Output conductance and the gain of an inverter with diode-connected load

THE LINES UNDER COMMENT

Line 1. Two n-channel enhancement TFTs share the mobility μ, the gate capacitance per area Ci and the threshold VT > 0. The driver has its source at ground, its gate at Vin and its drain at the output Vout. The load has its gate and drain at the supply VDD and its source at the output. No static current leaves the output node.

Line 2. Both transistors are saturated and have no output conductance, so equal currents mean
½ βD (Vin − VT)² = ½ βL (VDD − Vout − VT)², with β = μ Ci W/L.

Line 3. Both overdrives are positive, so the root gives
Vout = VDD − VT − r (Vin − VT), with r = √(βD/βL) = √[(W/L)driver / (W/L)load].

Line 4. The voltage gain is A = dVout/dVin = −r.

Line 5. With the driver off, the output charges to the static high level VDD − VT.

The comments examine one premise, the missing output conductance. They write u = Vin − VT for the driver's overdrive and y = VDD − VT − Vout for the load's. All voltages refer to ground.

COMMENTS

On line 2, "saturated". The load is saturated by its connection: its drain-source voltage equals its gate-source voltage, which exceeds the overdrive by VT. The driver is saturated as long as Vout ≥ u. Saturation fixes the square law in the overdrive. That the current is also independent of the drain-source voltage is a second premise, and line 2 uses it twice: for the driver, whose drain-source voltage is Vout, and for the load, where it is VDD − Vout.

On line 2, the premise dropped. Let each saturated current carry a factor 1 + λ VDS, with λ ≥ 0 and VDS counted from zero. Then β is the value extrapolated to VDS = 0, and it stays fixed while λ changes. Line 2 becomes
βD u² (1 + λD Vout) = βL y² [1 + λL (VDD − Vout)].
A rising output now increases the driver's current factor and decreases the load's.

Between lines 3 and 4, the small-signal step. Let I be the common current. Differentiating the two current laws gives the transconductances
gmD = 2I/u, gmL = 2I/y,
and the output conductances
goD = λD I/(1 + λD Vout), goL = λL I/[1 + λL (VDD − Vout)].
A rise dVout at the load's source lowers both its gate-source and its drain-source voltage by dVout. Current balance therefore reads
gmD dVin + goD dVout = −(gmL + goL) dVout,
and the gain is
A = −gmD/(gmL + goL + goD).
The load presents the conductance gmL + goL to the output, so goL belongs in the denominator beside goD.

On line 4, the hidden second change. It is tempting to keep gmD/gmL = r and correct the denominator alone. But gmD/gmL = y/u, and the new current balance gives
y/u = r √{(1 + λD Vout)/[1 + λL (VDD − Vout)]}.
The output conductance thus acts in two places: it loads the node, and it shifts the ratio of the overdrives at a given output voltage. Together,
A = −r √{(1 + λD Vout)/[1 + λL (VDD − Vout)]} / {1 + (y/2) [λD/(1 + λD Vout) + λL/(1 + λL (VDD − Vout))]}.
This is the full gain of the model. At λD = λL = 0 it returns line 4.

On line 4, the first correction. To first order in the two λ, the square root contributes ½λD Vout − ½λL (VDD − Vout), and the denominator contributes −½y (λD + λL). With VDD − Vout = y + VT the sum is
A ≈ −r (1 + ε), ε = ½ [λD (Vout − y) − λL (2y + VT)].

On the sign of ε. The load's term lowers the magnitude of the gain at every output with y ≥ 0. The driver's term changes sign at Vout = y, which is Vout = (VDD − VT)/2. Above that output, the driver's own output conductance raises the magnitude of the gain. The reason lies in the overdrive ratio: at a given Vout the factor 1 + λD Vout lets the driver carry the load's current with a smaller u, and gmD = 2I/u grows. The ratio goD/gmL = ½ λD y/(1 + λD Vout) tends to zero with y, so near the high level the added goD changes the denominator by a small fraction.

On the expansion, "at a given output". One may instead hold the input fixed and let the output move. Write Vout = V0 + δ, where V0 is the output from line 3 and y0 = VDD − VT − V0 = r u. The terms of first order give
δ = ½ y0 [λL (VDD − V0) − λD V0].
The slope is then −r (1 + dδ/dV0), and differentiation gives dδ/dV0 = ε with V0 in place of Vout. The two expansions agree because the gain in line 4 has the same value at every bias: moving the operating point by δ changes nothing at zeroth order.

On equal channel lengths. Let the two transistors differ in width alone and share one λ. Then
ε = −½ λ (3VDD − 4Vout − 2VT),
δ = ½ λ y0 (VDD − 2V0).
For VDD > 2VT the correction ε vanishes at
V* = (3VDD − 2VT)/4,
halfway between VDD/2 and VDD − VT. To first order, the magnitude of the gain is reduced below V* and increased above it. At V* the displacement δ has its extreme value between these two outputs,
δ* = −λ (VDD − 2VT)²/16.

On the mean gain. With a common λ, the two current factors are equal at Vout = VDD/2, so y = r u holds there for any λ. At Vout = VDD − VT both overdrives vanish. The transfer curve with output conductance therefore meets the straight line of line 3 at these two points. For r ≥ 1 the driver is saturated between them, and the mean slope over that interval is −r for any λ. The correction redistributes the gain within the interval and leaves its mean unchanged.

THE SIZE IN A ROW DRIVER

On the model. Take an a-Si:H inverter in an integrated row driver, described by the current law above, with a supply of 20 V. Both channels are 5 µm long; the driver is 400 µm wide and the load 25 µm. The threshold VT = 2 V and the coefficient λ = 0.01 V⁻¹ are assumed, so the results below belong to this model. Mobility and gate capacitance cancel and need no values. Line 4 gives A = −4.

On the middle of the supply range. At Vout = VDD/2 the square root equals 1, and the full gain reduces to
A = −r/[1 + λ (VDD/2 − VT)/(1 + λ VDD/2)].
The first correction lowers the magnitude of the gain by 8 %, the full expression by 6.78 %. The gain is −3.68 to first order and −3.73 in full.

On other operating points. The same two expressions give:

Vout = 5 V: first order −3.280, full −3.417
Vout = 10 V: first order −3.680, full −3.729
Vout = 14 V: first order −4.000, full −4.002
Vout = 16 V: first order −4.160, full −4.149

The third entry is taken at V*, where the first correction vanishes and what remains is of second and higher order. At the lowest output listed the driver's overdrive is 3.40 V, which is below Vout. The overdrive falls as the output rises, so the driver is saturated at the other entries too.

The full gain is compared here with its first-order form and with the constant −r of line 4, as functions of Vout at VDD = 20 V, VT = 2 V, λ = 0.01 V⁻¹ and r = 4. The two curves stay close near the high level and separate toward low outputs, where the first order overstates the loss of gain. The first-order curve crosses −r at V*, the full one slightly below it.

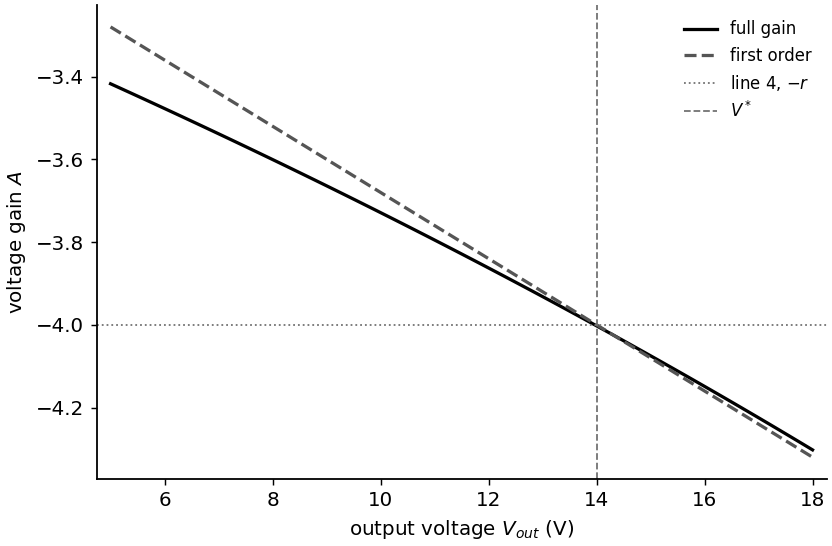

On the displacement of the curve. At the input for which line 3 gives V0 = V*, the output moves by δ* = −0.160 V to first order. The root of the full current balance gives −0.143 V.

On line 3, "W/L". The ratio r fixes the gain of line 4, but ε also depends on how the ratio is made. Replace the load by one that is 100 µm wide and 20 µm long. The ratio r is the same. Assume further that λ is inversely proportional to channel length. The load's coefficient then becomes 0.00250 V⁻¹, while the driver keeps its own. At Vout = VDD/2 the first correction now lowers the magnitude of the gain by 1.25 %, and the full gain is −3.96. Two inverters with the same r thus have different gains once the output conductance is kept.

On line 5, "static high level". Here the correction is zero. With Vin ≤ VT the driver's current vanishes in this model, whatever λD is. The load's current is ½βL y² [1 + λL (VDD − Vout)], and it vanishes at y = 0, again for any λL ≥ 0. The high level remains VDD − VT, which is 18 V here.

On line 5, "charges to". Let the output node have a constant capacitance C to ground and start at y = yi > 0. Since the bracket in the load's current is at least 1,
dy/dt ≤ −βL y²/(2C), hence y ≤ yi/[1 + βL yi t/(2C)].
The bound tends to zero, so the output approaches VDD − VT from below. The output conductance adds to the charging current without moving the end point.